DISSOLUTION TIME OF A CYLINDRICAL FILAMENT: COMMENTS IN THE MARGIN

The statement under comment: a uniform cylinder of vacancies, of radius a and concentration n₀, spreads by diffusion into an infinite matrix that is empty at t = 0. Its axis concentration is

    n(0,t) = n₀ [1 − exp(−a²/(4Dt))],

and it has fallen to n₀/2 at

    t½ = a²/(4D ln 2).

[1] At "spreads by diffusion"

Four premises stand behind these words.

(i) The vacancies are neither created nor destroyed, and all of them are mobile.
(ii) Their flux is J = −D∇n. There is no drift term, so electric fields, stress and temperature gradients are absent.
(iii) D depends neither on position nor on n.
(iv) The oxide is a film between two plane electrodes that no vacancy crosses. The filament runs straight from one to the other, along z.

Conservation, ∂n/∂t = −∇·J, then gives

    ∂n/∂t = D∇²n,   with ∂n/∂z = 0 at both electrodes.

A concentration that does not depend on z meets the electrode condition, whatever the film thickness. A finite film therefore poses the same plane problem as an infinitely long cylinder. With r the distance from the axis, a profile without angular dependence obeys

    ∂n/∂t = (D/r) ∂/∂r (r ∂n/∂r).

[2] At "empty"

The matrix may hold a uniform background n_b. The diffusion equation is linear and a constant solves it, so n − n_b obeys the same equation. Read n and n₀ as excess concentrations over the background, and every line below stands. The half-time then refers to half of the initial excess.

[3] At "the point source spreads as a Gaussian"

Let one unit of vacancies per unit length start on a line parallel to z. Call ρ the distance from that line and try

    G = A(t) exp(−ρ²/w(t)).

The two sides of the diffusion equation become

    ∂G/∂t = G [A′/A + ρ² w′/w²],
    (D/ρ) ∂/∂ρ (ρ ∂G/∂ρ) = D G [−4/w + 4ρ²/w²].

They must agree at every ρ. The terms in ρ² require w′ = 4D. The width is zero at the start, so w = 4Dt. The remaining terms require A′/A = −4D/w = −1/t, so A = C/t.

The constant C follows from the unit amount:

    1 = ∫₀^∞ G 2πρ dρ = πwA = 4πDC.

Hence

    G(ρ,t) = exp(−ρ²/(4Dt)) / (4πDt).

The factor in front is 1/(4πDt), with the first power of t, because the spreading takes place in a plane.

[4] At "add up the sources"

Divide the cross-section of the filament into elements d²r′. Each contributes n₀ d²r′ vacancies per unit length, and linearity lets the contributions add:

    n(r,t) = n₀ ∫ G(|r − r′|, t) d²r′,   taken over |r′| < a.

For t > 0 the kernel is smooth and the region is bounded, so differentiation may pass under the integral. The sum therefore solves the diffusion equation.

It also has the right start. Write f for the initial profile, which is n₀ inside the cylinder and 0 outside, and put r′ = r + s√(4Dt):

    n(r,t) = (1/π) ∫ f(r + s√(4Dt)) exp(−s²) d²s.

As t → 0 the integrand tends to f(r) exp(−s²) at every r off the edge r = a, and it stays below n₀ exp(−s²). By dominated convergence n(r,t) → f(r). The jump at the edge does no harm, since a single circle carries no area.

[5] At "the solution"

The definite article needs a proof that there is no second solution. Let u be the difference of two solutions with the same start. Admit solutions that approach the initial profile in mean square and that decay far away fast enough for u∇u to carry no flux through a distant cylinder. Multiply the equation for u by 2u and integrate over the film:

    d/dt ∫u² dV = −2D ∫|∇u|² dV ≤ 0.

The surface terms vanish at the electrodes by premise (iv) and far away by the decay. The integral of u² starts from zero, cannot grow and cannot be negative. So u = 0.

The sum in [4] belongs to the admitted class. For r > 2a each source point lies at least r/2 away, which gives

    n ≤ n₀ (a²/(4Dt)) exp(−r²/(16Dt)).

The square of this bound, integrated over r > 2a, is proportional to (1/t) exp(−a²/(2Dt)) and tends to 0 with t. For r < 2a the bound n ≤ n₀ and the convergence in [4] suffice. The gradient of the sum has a Gaussian decay as well.

The axial symmetry and the independence of z are thus results. The start has them, and the one admitted solution keeps them.

[6] At "on the axis the integral is elementary"

For r = 0 the distance |r − r′| is the radius r′ itself, and the angular integral gives 2π:

    n(0,t) = n₀ ∫₀^a exp(−r′²/(4Dt)) 2πr′ dr′ / (4πDt).

Put v = r′²/(4Dt), so that dv = r′ dr′/(2Dt). The prefactors cancel against dv, and

    n(0,t) = n₀ ∫₀^x exp(−v) dv = n₀ [1 − exp(−x)],   x = a²/(4Dt).

The ring area 2πr′ dr′ supplies the derivative of the exponent, and this is why no error function appears.

[7] At the same line: a second route

The result can be reached without the Gaussian kernel. The functions J₀(kr) exp(−Dk²t) solve the radial equation. The Hankel transform of the initial disc is

    n₀ ∫₀^a J₀(kr) r dr = n₀ a J₁(ka)/k.

Superposing the modes with weight k dk and setting r = 0, where J₀ = 1, gives

    n(0,t) = n₀ a ∫₀^∞ J₁(ka) exp(−Dk²t) dk.

Insert the power series

    J₁(ka) = Σ (−1)^m (ka/2)^(2m+1) / [m! (m+1)!],   m = 0, 1, 2, …

and use ∫₀^∞ k^(2m+1) exp(−Dk²t) dk = m!/[2(Dt)^(m+1)]. Each term becomes (−1)^m x^(m+1)/(m+1)!. The absolute values sum to exp(x) − 1, which is finite, so sum and integral may be exchanged. The series adds up to 1 − exp(−x), in agreement with [6].

[8] At "so it halves at"

First, there is one such time. The derivative

    ∂n(0,t)/∂t = −n₀ (a²/(4Dt²)) exp(−a²/(4Dt))

is negative for all t > 0, while n(0,t) runs from n₀ down to 0. Every fraction f between 0 and 1 is therefore passed once. Setting n(0,t) = f n₀ gives exp(−a²/(4Dt)) = 1 − f, hence

    t_f = a² / (4D ln[1/(1 − f)]).

For f = 1/2 the logarithm is ln 2, and

    t½ = a²/(4D ln 2) = 0.361 a²/D.

[9] At "ln 2" in the denominator

An exponential decay exp(−t/τ) has the half-time τ ln 2, with the logarithm in the numerator. Here time stands in the denominator of the exponent, and the logarithm moves with it.

A random walk shows the same thing. G depends on distance alone, so the contribution of a source at r′ to the axis equals that of a source on the axis to r′. The ratio n(0,t)/n₀ is therefore the probability that a vacancy released on the axis is found within a at time t. At t½ this probability is one half, so a is then the median displacement:

    (median displacement)² = 4Dt ln 2.

Solving for t with the median equal to a returns t½.

[10] At "halves": the second halving takes longer

The formula in [8] gives for a fall to one quarter

    t¼/t½ = ln 2 / ln(4/3) = 2.41.

An exponential decay would give 2. The late course follows from integrating 1 − v < exp(−v) < 1 from 0 to x:

    x − x²/2 < n(0,t)/n₀ < x.

As x → 0 the ratio of n(0,t)/n₀ to x tends to 1, so the tail of n(0,t) is n₀a²/(4Dt), the initial amount πa²n₀ per unit length divided by the area 4πDt. It falls as 1/t.

The early course is different again. The rate in [8] tends to 0 as t → 0, because the exponential outweighs 1/t². The axis has to wait for the edge. Setting the derivative of t⁻² exp(−a²/(4Dt)) to zero gives a²/(4Dt) = 2, so the axis concentration falls fastest at t = a²/(8D), before t½.

[11] At "the axis concentration": why the axis

The axis carries the highest concentration at every time. To see it, differentiate the sum in [4] along the radial direction. Since G depends on r − r′, the derivative with respect to r is minus the derivative with respect to r′, and the divergence theorem turns the area integral into one over the edge:

    ∂n/∂r = −n₀ a ∫₀^2π G cos φ dφ,

where the squared distance in G is r² + a² − 2ra cos φ. With the modified Bessel function I₁(z) = (1/π) ∫₀^π exp(z cos φ) cos φ dφ this reads

    ∂n/∂r = −(n₀ a/(2Dt)) exp(−(r² + a²)/(4Dt)) I₁(ra/(2Dt)).

Pairing φ with π − φ turns I₁(z) into (2/π) ∫ sinh(z cos φ) cos φ dφ from 0 to π/2, which is positive for z > 0. The profile thus falls outwards everywhere. When the axis has reached n₀/2, no point of the oxide lies above n₀/2.

[12] At "dissolved": half on the axis is not half of the vacancies

The number that has left the original cylinder follows from the flux at r = a. Set y = a²/(2Dt). The outflow per unit length is

    2πa (−D ∂n/∂r) = (πa²n₀/t) exp(−y) I₁(y).

Divide by πa²n₀ and integrate over time, with dt/t = −dy/y:

    lost fraction = ∫_y^∞ exp(−s) I₁(s) ds/s = exp(−y) [I₀(y) + I₁(y)].

The last step rests on I₀′ = I₁ and I₁′ = I₀ − I₁/s. They give −exp(−s) I₁(s)/s as the derivative of exp(−s)[I₀(s) + I₁(s)], an expression that vanishes as s → ∞.

At t½ the argument is y = 2 ln 2, and the lost fraction is 0.604. More than half of the vacancies have left the original cylinder when the axis reaches one half. A criterion on the peak concentration and a criterion on the remaining number therefore give different times.

The axis concentration lags behind the number of vacancies inside the original cylinder as both fall, each plotted as a fraction of its initial value against Dt/a², a scale on which the curves hold for every a, D and n₀. The number inside crosses one half first. When the axis follows, at Dt/a² = 0.361, the fraction still inside is down to 0.396.

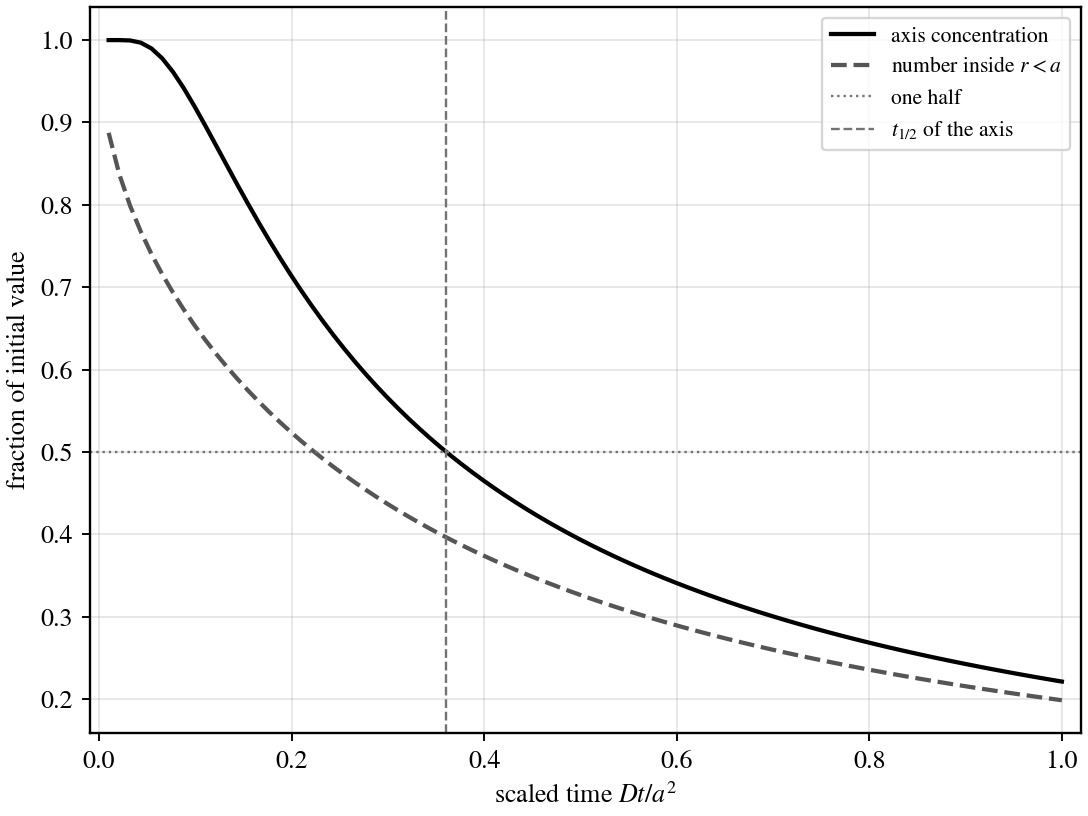

[13] At "D": what a temperature ramp changes

Premise (iii) allows D to change with time, as long as it stays uniform in space. Define θ = ∫₀^t D dt′. Then ∂n/∂θ = ∇²n, and every formula for n holds with Dt replaced by θ. The axis reaches one half when

    ∫₀^t D dt′ = a²/(4 ln 2).

At constant temperature the integral is Dt, and the half-time of [8] returns.

[14] At "retention bake": one filament in numbers

Take a model vacancy filament in a HfO₂ film, held at 523 K for 24 hours. The radius is assumed to be a = 2 nm. The diffusion coefficient is assumed to follow D = D₀ exp(−E/(k_B T)), with an assumed prefactor D₀ = 0.001 cm²/s and an assumed activation energy E = 1.6 eV. Premises (i) to (iv) hold, and the matrix is empty and laterally infinite.

The diffusion coefficient at the bake temperature is

    D = 3.82 × 10⁻¹⁹ cm²/s.

The half-time of the axis concentration is

    t½ = a²/(4D ln 2) = 3.78 × 10⁴ s = 10.5 hours.

This is shorter than the bake. At the end of the bake the exponent is x = a²/(4Dt) = 0.303, and the axis retains

    n(0,t)/n₀ = 1 − exp(−x) = 0.261.

The initial concentration n₀ drops out of both results, because the equation is linear. The activation energy does not: t½ contains the factor exp(E/(k_B T)), so raising E by 0.1 eV at the same D₀ multiplies the half-time by 9.20. The times are those of the model with its assumed a, D₀ and E.